APPENDIX. HOW THE SHOT-NOISE GAIN RESPONDS TO CHANGES AT THE PIXEL NODE

1. The question

A model HgCdTe photodiode array is joined to a silicon readout in which each diode drives the gate of its own source follower. Collected electrons discharge the diode node between reset and read. The conversion gain of a pixel is then inferred from shot noise in two ways: as the variance divided by the mean at one light level, and as the local slope of variance against mean.

The starting point is a mean of N = 10000 collected electrons. The assumed node parameters are a total junction potential U₀ = 0.4 V after reset (built-in potential plus reverse bias), a junction capacitance C_J = 30 fF at U₀, a fixed capacitance C_F = 10 fF, and a voltage gain G = 0.8 from node to output.

One condition at a time is now changed:

(a) the exposure is raised until N doubles;
(b) the reverse bias is raised by 0.4 V, so that U₀ doubles;
(c) the fixed capacitance is tripled;
(d) the junction area is doubled;
(e) the junction area is reduced to one third;
(f) the voltage gain is raised to an assumed 0.9.

In (b) to (f) the exposure is adjusted so that N stays the same. In which direction, and by how much, does the fractional error of the inferred gain move?

2. Premises and conventions

The statistics refer to one pixel in repeated frames. The collected number n is Poisson distributed with mean N, and its arrival rate does not depend on the node voltage. Pixels do not exchange charge. Every frame starts from the same U₀, and the signal-independent read variance has been subtracted. The output S is the magnitude of the voltage change since reset, and q is the positive elementary charge. The true gain K is the output per electron in the limit of small signal. An error is called a deficit when the inferred gain lies below K.

The junction is one-sided and abrupt and is treated in the depletion approximation. Its capacitance at total potential U is therefore C_J√(U₀/U). It grows as the node discharges, so each further electron moves the node by a smaller voltage. The gain G is constant over the signal range.

3. The threefold and sixfold deficits

Let the output be

S = K n (1 − b n).

The quantity bN is the fractional loss of mean signal caused by the curvature, up to a term b that comes from the fluctuations of n. The Poisson moments needed are ⟨n²⟩ = N² + N and Cov(n, n²) = 2N² + N. To first order in b they give

mean S = K [N − b(N² + N)],
Var S = K² [N − 2b(2N² + N)].

Dividing, and expanding again to first order in b,

Var S / mean S = K [1 − b(3N + 1)].

Differentiating both moments with respect to N and dividing gives the local slope:

d(Var S)/d(mean S) = K [1 − b(6N + 1)].

For N ≫ 1 the two inferred gains become

g_ratio = K(1 − 3bN),
g_slope = K(1 − 6bN).

The factors can be traced. A small fluctuation of n is passed on with the local gain dS/dn = K(1 − 2bn). The variance contains its square and loses 4bN. The mean in the denominator has itself lost bN, which returns one unit and leaves 3bN. For the slope, differentiation doubles the quadratic term in the variance, so its derivative loses 8bN. The derivative of the mean loses 2bN, and 6bN remains.

If b is positive, both inferred gains are too low. If b is negative, both are too high.

4. The curvature of the diode node

Charge balance between reset and read, when the potential has fallen from U₀ to U, reads

q n = C_F(U₀ − U) + 2C_J[U₀ − √(U₀U)].

The second term is the integral of the junction capacitance from U to U₀. Define

C = C_J + C_F,
f = C_J/C,
v = q n/(C U₀),
s = √(U/U₀).

Here f is the fraction of the capacitance that varies with voltage, and v is the voltage swing that a constant capacitance C would give, in units of U₀. The balance becomes

v = (1 − f)(1 − s²) + 2f(1 − s).

For f < 1 its root with s = 1 at v = 0 is

s = (ρ − f)/(1 − f), with ρ = √[1 − (1 − f)v].

Expanding the relative voltage change to second order in v gives

(U₀ − U)/U₀ = 1 − s² = v − f v²/4.

Multiplication by G U₀ brings this to the form S = K n(1 − bn), with

K = G q/C,
b = q C_J/(4U₀C²).

From here on v is taken at n = N. The control quantity is then

bN = f v/4 = q N C_J/(4U₀C²).

The gain deficit is thus 3fv/4 for the ratio and 3fv/2 for the slope. Each change in the list can be judged by what it does to the product of f and v.

5. Prediction by reasoning

(a) Twice the exposure. The swing v doubles, while f, a property of the node after reset, stays put. Both deficits double. The true gain K does not move, so the inferred gain falls although nothing in the pixel has been altered.

(b) More reverse bias. Two tendencies compete. A larger U₀ makes the same swing relatively smaller, which straightens the response. It also widens the depletion region and lowers C_J, so each electron produces a larger swing. With C_J proportional to U₀^(−1/2) and C_F fixed, the logarithmic derivative settles the contest:

d ln(fv)/d ln U₀ = f − 3/2.

Since f lies between 0 and 1, this is negative. The deficit falls. At the start f = 3/4, and f decreases as U₀ rises, so the exponent stays between −3/2 and −3/4. Doubling U₀ must therefore multiply the deficit by a factor between 2^(−3/2) and 2^(−3/4). The true gain K rises because C falls.

(c) More fixed capacitance. The node swings less for the same charge, and a smaller fraction of its capacitance varies. Each effect contributes one factor 1/C, so the deficit scales as 1/C². Tripling C_F raises C by a factor 3/2 and reduces the deficit to 4/9. The true gain falls to 2/3. The inferred gain falls by a smaller factor than K does, because part of the loss is offset by the smaller deficit.

(d) A larger junction. The swing v falls, but the varying fraction f rises. At fixed U₀ and C_F,

d ln(fv)/d ln C_J = 1 − 2f.

The sign depends on which capacitance dominates. Here f exceeds 1/2, and it rises further with area, so the deficit falls.

(e) A smaller junction. The same derivative now predicts a larger deficit as the area shrinks, until C_J equals C_F. One third of the original area reaches exactly this point, where f = 1/2 and the deficit has its maximum with respect to area. The factor is (1/3)(40/20)² = 4/3, the bracket being the ratio of the total capacitances in fF. A still smaller junction would bring the deficit down again.

(f) More voltage gain. Neither f nor v contains G. The fractional deficit is unchanged, while K and both inferred gains rise by the common factor 1.12.

6. The calculation

At the starting point f = 0.750 and v = 0.100. The mean signal is reduced by bN = 1.88%, the ratio gain by 5.63%, and the slope gain by 11.3%.

The first-order ratio deficit can be compared with the result of the complete charge balance. For N ≫ 1 the variance is N(dS/dn)², and differentiation of 1 − s² with respect to v gives s/ρ. The ratio deficit of the node model is therefore

D = 1 − s²v/[ρ²(1 − s²)].

In the table, K is in μV per electron and all other entries are percentages. The columns 3bN and 6bN are the first-order deficits of the ratio and the slope, and D is the ratio deficit from the complete charge balance.

Condition | K | bN | 3bN | 6bN | D
Start | 3.20 | 1.88 | 5.63 | 11.3 | 5.71
(a) N doubled | 3.20 | 3.76 | 11.3 | 22.5 | 11.6
(b) U₀ doubled | 4.11 | 1.09 | 3.27 | 6.54 | 3.32
(c) C_F tripled | 2.14 | 0.834 | 2.50 | 5.01 | 2.57
(d) area doubled | 1.83 | 1.23 | 3.68 | 7.36 | 3.69
(e) area one third | 6.41 | 2.50 | 7.51 | 15.0 | 8.12
(f) G raised | 3.60 | 1.88 | 5.63 | 11.3 | 5.71

The first-order deficit is multiplied by 0.581 in (b), within the predicted limits, and by 0.653 in (d). In every row D differs from 3bN by less than one tenth of 3bN. The signs found by reasoning also hold for D: it rises in (a) and (e), falls in (b), (c) and (d), and stays the same in (f).

The junction capacitance C_J, proportional to the junction area, is varied in the plot of the ratio deficit, with N = 10000, U₀ = 0.4 V and C_F = 10 fF held fixed. The first-order deficit peaks at C_J = C_F and falls on either side; the start lies on the large-area side, so shrinking the junction first raises the deficit and then lowers it. The complete charge balance gives a somewhat higher peak, at a slightly smaller junction.

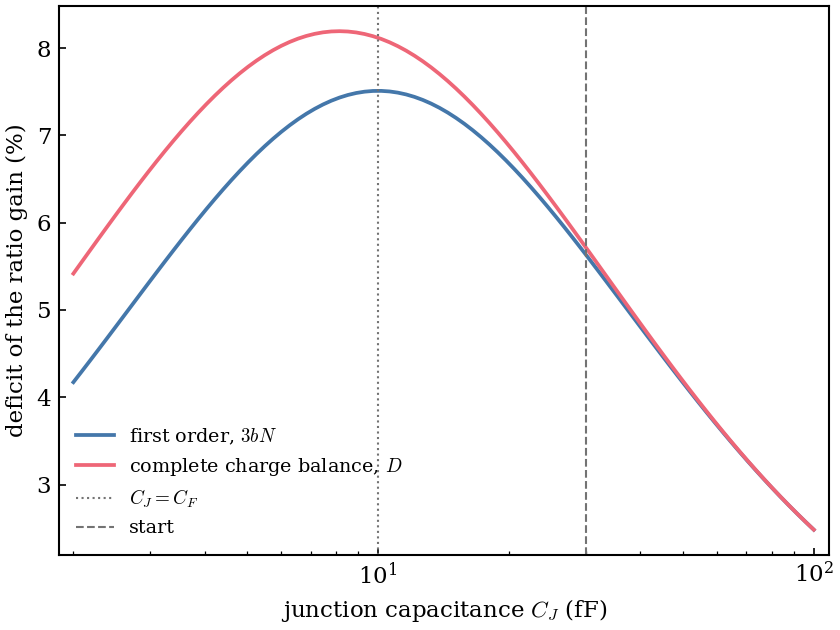

These numbers belong to the assumed node, not to a particular HgCdTe device.

7. Two consequences

The first concerns the electron count. If the mean signal is divided by the ratio gain, the estimate to first order is

N_est = N(1 − bN)/(1 − 3bN) = N(1 + 2bN).

The loss of signal and the deficit of gain do not cancel. The count comes out too high by twice the nonlinearity, or 3.76% at the starting point. With the slope gain the factor is 1 + 5bN, an excess of 9.39%. Both excesses respond to changes (a) to (f) with the same sign and the same factor as bN.

The second turns change (a) into a correction. Let g₁ be the ratio gain at N and g₂ the ratio gain at 2N. To first order g₁ = K(1 − 3bN) and g₂ = K(1 − 6bN), so

K = 2g₁ − g₂.

Applied to the values of D for the start and for (a), this combination differs from K by 0.16%, which is less than one tenth of the original deficit. The drop g₁ − g₂ = 3KbN also yields the curvature itself: divided by 3KN, it gives b.